\section*{Apparent fluence exponent of hot-electron desorption}

\subsection*{Statement}

Let a femtosecond pulse deposit the absorbed fluence $F$ in the electrons of a metal, and let $r_m$ be the peak in time of the ensuing desorption rate. The apparent exponent is the local slope $n=d\ln r_m/d\ln F$. Assume that

(i) the peak electron temperature $T_p$ is proportional to $F^{1/2}$;

(ii) the adsorbate temperature $T_a(t)$ peaks at $T_m=cT_p$, with $c$ independent of $F$;

(iii) the rate is $r=\nu\exp(-E/k_BT_a)$, with constant prefactor $\nu$ and constant barrier $E>0$.

Then
\begin{equation}
n=\frac{E}{2k_BT_m}.
\label{eq:n}
\end{equation}
The exponent need not be an integer, and quadrupling the fluence halves it. A model with one electron reservoir and one adsorbate mode satisfies all three premises and gives $c$ in closed form.

\subsection*{General proof}

The rate increases with $T_a$, so $\ln r_m=\ln\nu-E/k_BT_m$. Differentiation gives
\begin{equation}
n=\frac{E}{k_BT_m}\,\frac{d\ln T_m}{d\ln F}.
\label{eq:chain}
\end{equation}
By (i) and (ii) the last factor is $1/2$, which proves Eq.~\eqref{eq:n}.

\subsection*{One-mode model of H$_2$ formation on Ru(001)}

\emph{Electrons.} A uniformly heated layer of thickness $d$ has the electronic heat capacity $\gamma T_e$ per volume, hence the energy $U=\gamma dT_e^2/2$ per area. Electrons and adsorbate start at zero temperature. The pulse sets $U=F$ instantaneously at $t=0$. The energy then drains into a cold substrate as $\dot U=-2\kappa U$, with constant $\kappa$ and no back-action from the adsorbate. Thus
\begin{equation}
T_e(t)=T_p\,e^{-\kappa t},\qquad T_p=\sqrt{\frac{2F}{\gamma d}},
\label{eq:Te}
\end{equation}
which is premise (i).

\emph{Adsorbate.} A pair of adsorbed H atoms is represented by one classical harmonic mode of energy $\epsilon\geq0$, coupled to the electrons by a constant friction rate $\eta$. Its energy distribution $P$ is taken to obey the energy-diffusion equation
\begin{equation}
\frac{\partial P}{\partial t}=\eta\,\frac{\partial}{\partial\epsilon}\left[\epsilon\left(P+k_BT_e\frac{\partial P}{\partial\epsilon}\right)\right].
\end{equation}
Insert $P=e^{-\epsilon/k_BT_a}/k_BT_a$. Both sides contain the factor $P\,(\epsilon/k_BT_a-1)/T_a$, and cancelling it leaves
\begin{equation}
\dot T_a=\eta\,(T_e-T_a).
\end{equation}
The distribution therefore keeps its Boltzmann form. With $T_a(0)=0$ and $\eta\neq\kappa$,
\begin{equation}
T_a(t)=T_p\,\frac{\eta}{\eta-\kappa}\left(e^{-\kappa t}-e^{-\eta t}\right).
\label{eq:Ta}
\end{equation}
This function has a single maximum, at the time $t_m$ where $\kappa e^{-\kappa t}=\eta e^{-\eta t}$. There $T_a=T_e$, so
\begin{equation}
t_m=\frac{\ln(\eta/\kappa)}{\eta-\kappa},\qquad
c=e^{-\kappa t_m}=\left(\frac{\kappa}{\eta}\right)^{\kappa/(\eta-\kappa)}.
\end{equation}
In the limit $\eta\to\kappa$, $c=1/e$. The fluence does not enter $c$, which is premise (ii).

\emph{Reaction.} A pair with $\epsilon>E$ leaves as H$_2$ at the constant rate $\nu$. We work to first order in $\nu$, so that the rate per pair is evaluated with the undepleted distribution:
\begin{equation}
r=\nu\int_E^\infty P\,d\epsilon=\nu\,e^{-E/k_BT_a}.
\end{equation}
This is premise (iii).

\emph{Solution.} Substituting $T_m=cT_p$ gives
\begin{equation}
r_m=\nu\exp\left(-\sqrt{F_*/F}\right),\qquad
F_*=\frac{\gamma d}{2}\left(\frac{E}{ck_B}\right)^2,
\end{equation}
and direct differentiation yields
\begin{equation}
n=\frac12\sqrt{\frac{F_*}{F}}.
\end{equation}
Since $\sqrt{F_*/F}=E/k_BT_m$, the model reproduces Eq.~\eqref{eq:n} at every fluence. Friction, cooling rate and heat capacity act on $n$ through $T_m$.

Because $\ln(r_m/\nu)=-2n$ and $F\propto n^{-2}$, a power law drawn through two fluences with local exponents $n_1$ and $n_2$ has as its exponent their logarithmic mean,
\begin{equation}
\bar n=\frac{n_1-n_2}{\ln(n_1/n_2)}.
\label{eq:mean}
\end{equation}

\subsection*{Numbers}

The assumed parameters are $\gamma$ = 400 J\,m$^{-3}$\,K$^{-2}$, $d$ = 20 nm, $\kappa$ = 1 ps$^{-1}$, $\eta$ = 5 ps$^{-1}$ and $E$ = 1 eV. The results belong to the model and are not measured properties of H on Ru(001). They are $t_m$ = 0.402 ps, $c$ = 0.669, $F_*$ = 1204 J\,m$^{-2}$ and the entries below; $n_Y$ is defined in Eq.~\eqref{eq:nY}.

\begin{center}
\begin{tabular}{cccccc}
\hline
$F$ (J\,m$^{-2}$) & $T_p$ (K) & $T_m$ (K) & $r_m/\nu$ (\%) & $n$ & $n_Y$\\
\hline
20 & 2236 & 1495 & 0.0426 & 3.88 & 4.13\\
40 & 3162 & 2115 & 0.414 & 2.74 & 2.99\\
80 & 4472 & 2991 & 2.06 & 1.94 & 2.18\\
\hline
\end{tabular}
\end{center}

Between the first and last rows Eq.~\eqref{eq:mean} gives $\bar n$ = 2.80, while the local exponent falls from 3.88 to 1.94.

\subsection*{Yield and initial temperature}

Equation~\eqref{eq:n} refers to the peak rate. For the yield $Y=\int_0^\infty r\,dt$, note that Eqs.~\eqref{eq:Te} and \eqref{eq:Ta} make $T_a\propto F^{1/2}$ at each time. Differentiating under the integral gives
\begin{equation}
n_Y=\frac{d\ln Y}{d\ln F}=\frac{E}{2k_B}\,\frac{\int_0^\infty (r/T_a)\,dt}{\int_0^\infty r\,dt}>n,
\label{eq:nY}
\end{equation}
where the inequality follows from $T_a<T_m$ for $t\neq t_m$. The tabulated $n_Y$ are quadratures of this expression.

Compared with the peak-rate exponent $n$, the yield exponent $n_Y$ is larger by a nearly constant amount, 0.25 at $F$ = 40 J\,m$^{-2}$, as the plot of both against fluence shows for the assumed $\gamma$, $d$, $\kappa$, $\eta$ and $E$. Both fall steadily, $n$ as $F^{-1/2}$. The horizontal line is the exponent $\bar n$ = 2.80 of a power law drawn through the peak rates at 20 and 80 J\,m$^{-2}$, which equals the local slope $n$ at only one fluence between them.

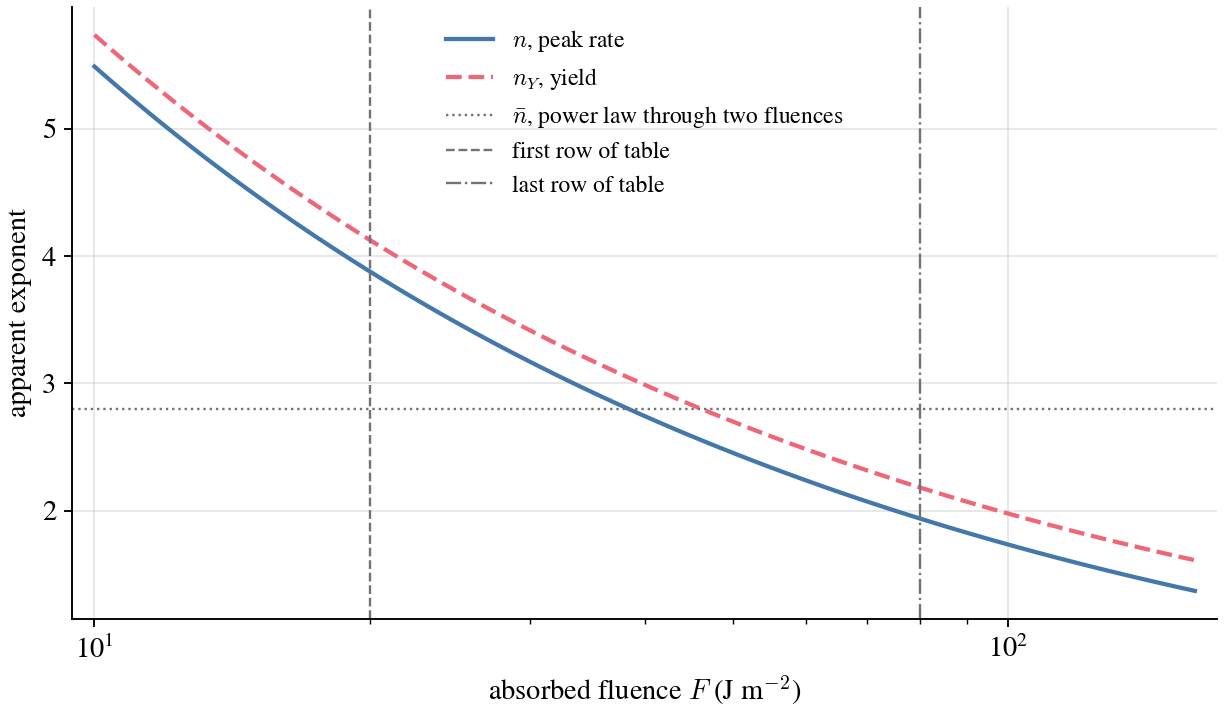

An initial temperature $T_0>0$ changes premise (i) to $T_p^2=T_0^2+2F/\gamma d$. For a mode that follows the electrons instantly ($\eta\to\infty$), $T_m=T_p$, and Eq.~\eqref{eq:chain} gives
\begin{equation}
n=\frac{E}{2k_BT_m}\left(1-\frac{T_0^2}{T_m^2}\right).
\end{equation}
At $T_0$ = 300 K and $F$ = 20 J\,m$^{-2}$ the bracket equals 0.982. It tends to 1 as $T_0/T_m\to0$, which restores Eq.~\eqref{eq:n}.